\textbf{Problem.} Spallation data on vitreous silica end at $K=40$~\AA$^{-1}$ and are multiplied by a Lorch window. Show where the core sum rule assumes an unlimited range of $k$, derive the first correction, and evaluate it for a model.

\textbf{(a) Where the assumption enters.} Let $\rho$ be the atomic number density, and let $S(k)$ and $h(r)=g(r)-1$ be averages over pairs of species, with the same constant weights summing to one:
\begin{equation}\label{eq:S}
S(k)-1=4\pi\rho\int_0^\infty r^2h(r)\,\frac{\sin kr}{kr}\,dr .
\end{equation}
Take $g=0$ for $r<r_c$ and $k^2[S-1]$ absolutely integrable. For a window $W(k)$ define
\begin{equation}
I_W(r)=\int_0^\infty W(k)\,k^2[S(k)-1]\,\frac{\sin kr}{kr}\,dk .
\end{equation}
Inserting \eqref{eq:S} and extending $rh(r)$ as an odd function gives
\begin{equation}\label{eq:conv}
rI_W(r)=2\pi^2\rho\int_{-\infty}^{\infty}r'h(|r'|)\,P(r-r')\,dr',\qquad
P(x)=\frac1\pi\int_0^\infty W(k)\cos kx\,dk .
\end{equation}
The assumption enters as $W=1$ for all $k$. Then $P=\delta(x)$ and $I_W=-2\pi^2\rho$ in the core, which fixes the unknown scale $A$ of data $A[S-1]$. A sharp cut at $K$ gives instead $P=\sin(Kx)/(\pi x)$.

\textbf{(b) First correction.} Let $W=w(k)$ up to $K$ and zero beyond, with $w=1$ (sharp) or $w=\sin(ak)/(ak)$, $a=\pi/K$ (Lorch). Continued to all $k$, the Lorch function has $P=1/(2a)$ for $|x|<a$ and zero outside. This average leaves the linear function $-r'$ in \eqref{eq:conv} unchanged. For $r<r_c-a$ the whole error therefore comes from the missing tail:
\begin{equation}\label{eq:tail}
I_W=-2\pi^2\rho\,(1+\epsilon),\qquad
\epsilon(r)=\frac1{2\pi^2\rho}\int_K^\infty w\,k^2[S-1]\,\frac{\sin kr}{kr}\,dk .
\end{equation}
The inferred scale is $A(1+\epsilon)$.

Model the tail by one shell of neighbours with weighted coordination number $z$, distance $d>r_c$ and Gaussian width $\sigma$, so that $S-1=z\,e^{-k^2\sigma^2/2}\sin(kd)/(kd)$ for $k\ge K$. Then
\begin{equation}
\epsilon=\frac{z\,\mathrm{Re}[J(d-r)-J(d+r)]}{4\pi^2\rho\,d\,r},\qquad
J(x)=\int_K^\infty w\,e^{-k^2\sigma^2/2+ikx}\,dk .
\end{equation}
Put $k=K+q$, $p(x)=K\sigma^2-ix$ and $f(q)=w(K+q)\,e^{-q^2\sigma^2/2}$. For $K|p|\gg1$ and $|p|\gg\sigma$, integration by parts yields
\begin{equation}
J=e^{-K^2\sigma^2/2+iKx}\left[\frac{f(0)}{p}+\frac{f'(0)}{p^2}+\dots\right].
\end{equation}
The sharp cut has $f(0)=1$; the Lorch window has $f(0)=0$ and $f'(0)=-1/K$. With $p_\pm=p(d\pm r)$ and $C=z\,e^{-K^2\sigma^2/2}/(4\pi^2\rho d)$, the leading terms are
\begin{equation}
\epsilon_{\rm sharp}\simeq\frac Cr\,\mathrm{Re}\left[\frac{e^{iK(d-r)}}{p_-}-\frac{e^{iK(d+r)}}{p_+}\right],
\end{equation}
\begin{equation}
\epsilon_{\rm Lorch}\simeq-\frac C{Kr}\,\mathrm{Re}\left[\frac{e^{iK(d-r)}}{p_-^2}-\frac{e^{iK(d+r)}}{p_+^2}\right].
\end{equation}
Both ripple in $r$ with period $2\pi/K$. For $r\to0$, to the same order and with $p_0=p(d)$,
\begin{equation}
\epsilon_{\rm sharp}\simeq2CK\,\mathrm{Im}\,\frac{e^{iKd}}{p_0},\qquad
\epsilon_{\rm Lorch}\simeq-2C\,\mathrm{Im}\,\frac{e^{iKd}}{p_0^2}.
\end{equation}

\textbf{(c) Size.} For a silica-like model assume $\rho=0.07$~\AA$^{-3}$, $z=2$, $d=1.6$~\AA, $\sigma=0.05$~\AA\ and $r_c=1.2$~\AA. The ripple period is 0.157~\AA, and \eqref{eq:tail} holds for $r<1.12$~\AA. The envelope below replaces each complex term by its modulus and adds the moduli, so it bounds the leading term for any phase $Kd$. The last column is the numerical integral \eqref{eq:tail}.

\begin{center}
\begin{tabular}{lcccc}
Window & $r$ (\AA) & Envelope (\%) & Leading $\epsilon$ (\%) & Integrated $\epsilon$ (\%)\\
\hline
sharp & 0 & 305 & 137 & 133\\
Lorch & 0 & 4.76 & 4.12 & 4.14\\
sharp & 0.8 & 12.7 & −1.06 & −1.06\\
Lorch & 0.8 & 0.327 & 0.281 & 0.289
\end{tabular}
\end{center}

At the origin the Lorch window lowers the envelope by the factor $K|p_0|=64$, yet normalising there still overestimates the model's scale by 4.1\%. Normalising at $r=0.8$~\AA\ reduces the error to 0.29\%.

Compared with the sharp cut, the Lorch window lowers the envelope by more than an order of magnitude throughout $r<1.12$~\AA, as the plot of the integrated $|\epsilon(r)|$ and the envelopes shows for the same model at $K=40$~\AA$^{-1}$. The dips are sign changes of the ripple, whose period is 0.157~\AA. Both envelopes first fall as $1/r$ and then rise again as $r$ moves towards the shell at $d=1.6$~\AA, so the ripple is weakest well inside the core, away from the origin.

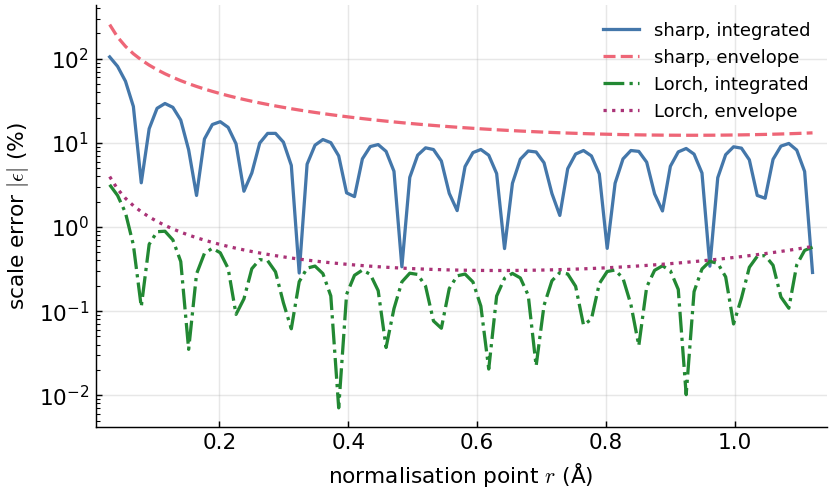

